# Raising the oxide permittivity at fixed electrical thickness

**Question.** I model an Al₂O₃ gate oxide on an InGaAs channel as two isotropic dielectrics with assumed relative permittivities $\epsilon_{ox}=$ 9 and $\epsilon_s=$ 14. The depletion depth is $W=$ 15 nm, and the electrical thickness $T=\epsilon_s t_{ox}/\epsilon_{ox}$ is 1.5 nm. I replace the oxide by hypothetical ones with $\epsilon_{ox}=$ 7, 14, 21 and 28, adjusting $t_{ox}$ so that $T$ stays fixed. How does the scale length $L$ respond? And what becomes of the largest increase if $T$ is halved?

## The condition for L

Let $x$ point from the oxide interface into the semiconductor, and $y$ along the channel. I take a uniform $W$, fixed depletion charge, no charge in the oxide, and no change of interface charge along $y$. Subtracting the solution that depends on $x$ alone leaves a potential that obeys Laplace's equation in both layers and vanishes at the gate, $x=-t_{ox}$, and at the depletion edge, $x=W$.

A mode decaying as $e^{-ky}$, with $k=\pi/L$, is then

- $A\sin[k(x+t_{ox})]$ in the oxide,
- $B\sin[k(W-x)]$ in the semiconductor.

Continuity of potential and normal displacement at $x=0$ gives

$$\epsilon_{ox}\cos(kt_{ox})\sin(kW)+\epsilon_s\sin(kt_{ox})\cos(kW)=0 .$$

With $r=\epsilon_{ox}/\epsilon_s$, so that $t_{ox}=rT$, and with $W>t_{ox}$, the smallest positive root satisfies

$$kW+\arctan\!\left[\frac{\tan(rkT)}{r}\right]=\pi,\qquad rkT<\frac{\pi}{2}.$$

This root is the slowest decay, and its $L$ is the scale length.

## Reasoning first

**Sign.** Fixing $T$ fixes the one-dimensional oxide capacitance per area, $\epsilon_0\epsilon_{ox}/t_{ox}=\epsilon_0\epsilon_s/T$. It doesn't fix the response to a potential that varies along $y$. I write

$$\frac{\tan(rkT)}{r}=kT\,\frac{\tan u}{u},\qquad u=rkT .$$

The derivative of $\tan u/u$ is $(u-\sin u\cos u)/(u^2\cos^2u)$, which is positive for $0<u<\pi/2$. The left side of the root condition therefore rises with $r$ at fixed $k$, and it also rises with $k$. A larger $r$ must be balanced by a smaller $k$. So I predict that a higher permittivity lengthens $L$ and a lower one shortens it.

**Size.** For small $kT$ and $kt_{ox}$,

$$\arctan\!\left[\frac{\tan(rkT)}{r}\right]=kT+\frac{r^2-1}{3}(kT)^3+\dots$$

Multiplying the root condition by $L/\pi$ and putting $L=W+T$ in the cubic term gives

$$L=W+T+\frac{\pi^2T^3(r^2-1)}{3(W+T)^2}+\dots$$

At fixed $r$ and $W$, the omitted terms start at order $T^5$. A change from $\epsilon_{ox}$ to $\epsilon_{ox}'$ at fixed $T$ and $W$ thus produces

$$\Delta L\simeq\frac{\pi^2T^3}{3(W+T)^2}\,\frac{\epsilon_{ox}'^2-\epsilon_{ox}^2}{\epsilon_s^2}.$$

The dependence on permittivity is quadratic. In this formula the three equal steps from 7 to 28 lengthen $L$ in the ratio 3:5:7. Halving $T$ divides the numerator by eight, but it also reduces $(W+T)^2$, so slightly more than an eighth of the increase should remain.

## Then calculation

I compare the formula with the numerical root of the full matching condition. Each change starts from $\epsilon_{ox}=$ 9, where the root gives $L=$ 16.477 nm.

| New $\epsilon_{ox}$ | New $t_{ox}$ (nm) | $\Delta L$, formula (nm) | $\Delta L$, root (nm) |
|---:|---:|---:|---:|
| 7 | 0.750 | −0.00666 | −0.00632 |
| 14 | 1.50 | 0.0239 | 0.0232 |
| 21 | 2.25 | 0.0749 | 0.0751 |
| 28 | 3 | 0.146 | 0.154 |

The signs agree with the prediction, and the two values of $\Delta L$ agree within a tenth in every row. At $\epsilon_{ox}=\epsilon_s$ the matching condition reduces to $\sin[k(W+T)]=0$, so $L=W+T$. The cubic term is negative below this permittivity and positive above it.

For a prescribed attenuation $e^{-\pi y/L}$, the required distance $y$ is proportional to $L$. The change to $\epsilon_{ox}=$ 28 therefore lengthens that distance by 0.93%.

Now I halve $T$, keep $W$, and repeat the change from 9 to 28. The formula gives $\Delta L=$ 0.0201 nm, and the root gives 0.0204 nm. The formula's increase is 0.137 of its former value, slightly above an eighth as predicted.

The change in scale length $\Delta L$, counted from $\epsilon_{ox}=$ 9, is plotted against the new permittivity for $T=$ 1.5 nm and for half that value, with $W=$ 15 nm and $\epsilon_s=$ 14 held fixed. At full $T$ the root bends upward slightly more steeply than the formula and ends above it. At half $T$ the two nearly coincide, and both curves are much flatter.

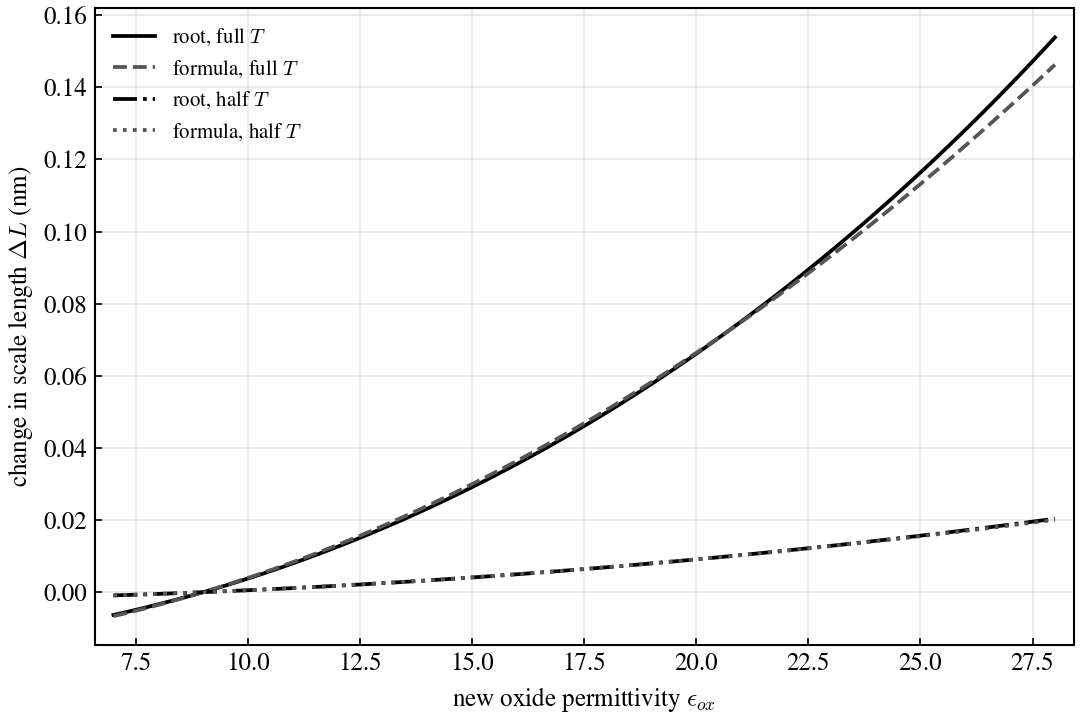

**Answer.** In this model, raising the permittivity at fixed $T$ and $W$ lengthens $L$, and lowering it shortens $L$. The shift follows the difference of squared permittivities, with the prefactor $\pi^2T^3/[3\epsilon_s^2(W+T)^2]$ at leading order.